# Pulse count for singlet–triplet gates at finite exchange

## Two-level model

Two electrons in a double quantum dot encode a qubit in the triplet $T_0$ and singlet $S$. In the basis $(T_0,S)$, take

$$H=\tfrac12\,(D\sigma_x+J\sigma_z),$$

with Pauli matrices $\sigma_i$, a fixed Zeeman energy difference $D>0$ between the dots, and exchange energy $J$. Assume no noise or leakage, free choice of durations, and instantaneous switching between $J=0$ and $J=J_{\max}>0$. Each interval of constant $J$, including $J=0$, counts as one segment. Global phases are ignored.

A segment of duration $t$ is a right-handed Bloch-sphere rotation $R(\theta)$ by $\theta=t\sqrt{D^2+J^2}/\hbar$. The axes for exchange off and on are

$$\mathbf a=(1,0,0),\qquad \mathbf b=(\cos A,0,\sin A),\qquad A=\arctan\frac{J_{\max}}{D}.$$

Our example has $J_{\max}=\sqrt3\,D$, so the axes are 60° apart and the rotation about $\mathbf b$ is twice as fast.

## What a sequence can reach

Neighbouring segments with the same axis merge, so the axes alternate. Start with axis $\mathbf a$. Two rotations that send $\mathbf a$ to the same point differ by an initial rotation about $\mathbf a$, which the first segment supplies. A gate $G$ is therefore reachable if and only if the point $G\mathbf a$ is.

The first segment leaves $\mathbf a$ fixed. The second moves it along a circle with

$$\mathbf a\cdot R_{\mathbf b}(\theta)\,\mathbf a=(\cos A)^2+(\sin A)^2\cos\theta,$$

covering every angular distance from $0$ to $\rho_3=2A$. The third sweeps this circle into a spherical cap of radius $\rho_3$ around $\mathbf a$. Each further segment rotates the cap about the other axis, which lies inside it at distance $A$ from its centre. Thus $N\ge3$ segments reach the cap of radius

$$\rho_N=\min[(N-1)A,\ \pi]$$

around the last axis. The same holds with $\mathbf a$ and $\mathbf b$ interchanged. Zero durations include all shorter sequences.

For $A=\pi/3$, $\rho_4=\pi$: **four segments give every gate**. Three do not: $Y=R_{\mathbf y}(\pi)$, with $\mathbf y=(0,1,0)$, reverses both axes, whereas $\rho_3=2\pi/3$.

## The Y gate in closed form

With time running from right to left, try

$$Y=R_{\mathbf b}(\gamma)\,R_{\mathbf a}(\pi+\gamma)\,R_{\mathbf b}(\pi)\,R_{\mathbf a}(\pi-\gamma).$$

The first three segments form a $\pi$ rotation about $\mathbf c=R_{\mathbf a}(\pi+\gamma)\mathbf b$. Since $\mathbf b\cdot\mathbf c=(1-3\cos\gamma)/4$, choosing $\gamma=\arccos(1/3)$ makes these axes perpendicular, with

$$\mathbf c=\left(\tfrac12,\ \sqrt{\tfrac23},\ -\tfrac1{2\sqrt3}\right).$$

Then $R_{\mathbf b}(\gamma)R_{\mathbf c}(\pi)=R_{\mathbf b}(\gamma/2)R_{\mathbf c}(\pi)R_{\mathbf b}(-\gamma/2)$. This is a $\pi$ rotation about

$$R_{\mathbf b}(\gamma/2)\,\mathbf c=\sqrt{\tfrac23}\,\mathbf c+\tfrac1{\sqrt3}\,\mathbf b\times\mathbf c=\mathbf y,$$

as required. For an assumed $D/h$ of 10 MHz, $J_{\max}/h$ is 17.3 MHz and the model's schedule is:

| Segment | $J$ | Angle (degrees) | Duration (ns) |
|---|---|---|---|
| 1 | $0$ | 109.5 | 30.4 |
| 2 | $J_{\max}$ | 180.0 | 25.0 |
| 3 | $0$ | 250.5 | 69.6 |
| 4 | $J_{\max}$ | 70.5 | 9.8 |

The total, $\tfrac12(5\pi+\gamma)\hbar/D$, is 134.8 ns.

## Comparison with the general count

For any $A$, the condition $(N-1)A\ge\pi$ suffices, because the cap covers the sphere. It is also necessary. For odd $N$, the first and last axes coincide, and $Y$ requires radius $\pi$. For even $N$ they differ, and the $\pi$ rotation about $\mathbf a-\mathbf b$ sends $\mathbf a\to-\mathbf b$ and $\mathbf b\to-\mathbf a$, requiring radius $\pi$ for either starting axis. The smallest count sufficient for every gate is therefore

$$\boxed{N_{\min}=\left\lceil\frac{\pi}{A}\right\rceil+1},$$

where the brackets mean rounding up. For our example this gives 4, as found above.

Finite exchange means $A<\pi/2$, hence $N_{\min}\ge4$. A budget of $N\ge4$ segments requires $J_{\max}/D\ge\tan[\pi/(N-1)]$, which is 1.73, 1 and 0.727 for four, five and six segments. Thus $\sqrt3\,D$ is the smallest maximum exchange that gives every gate in four segments, and no larger finite value lowers the count.

The staircase of $N_{\min}$ against $J_{\max}/D$ takes its last step, from five segments to four, at our example's ratio of 1.73. Beyond it the unrounded curve $\pi/A+1$ keeps falling towards 3 but never reaches it, so the count stays at four. At weaker exchange the count rises by one each time this curve passes a whole number.

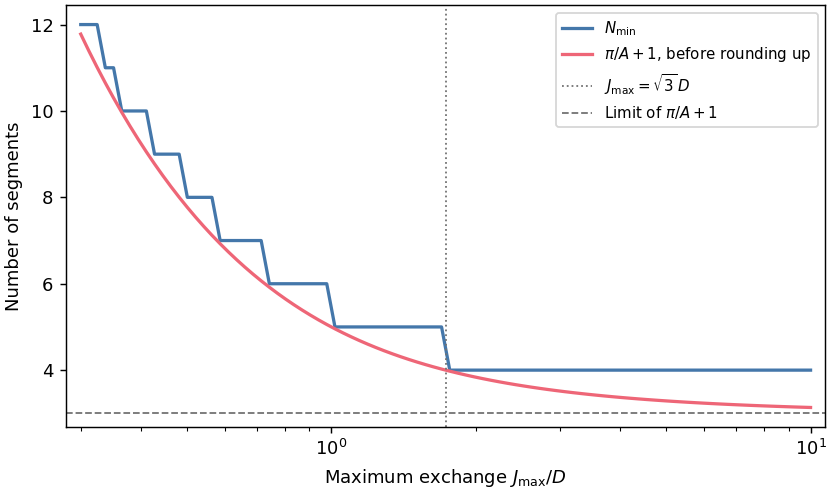

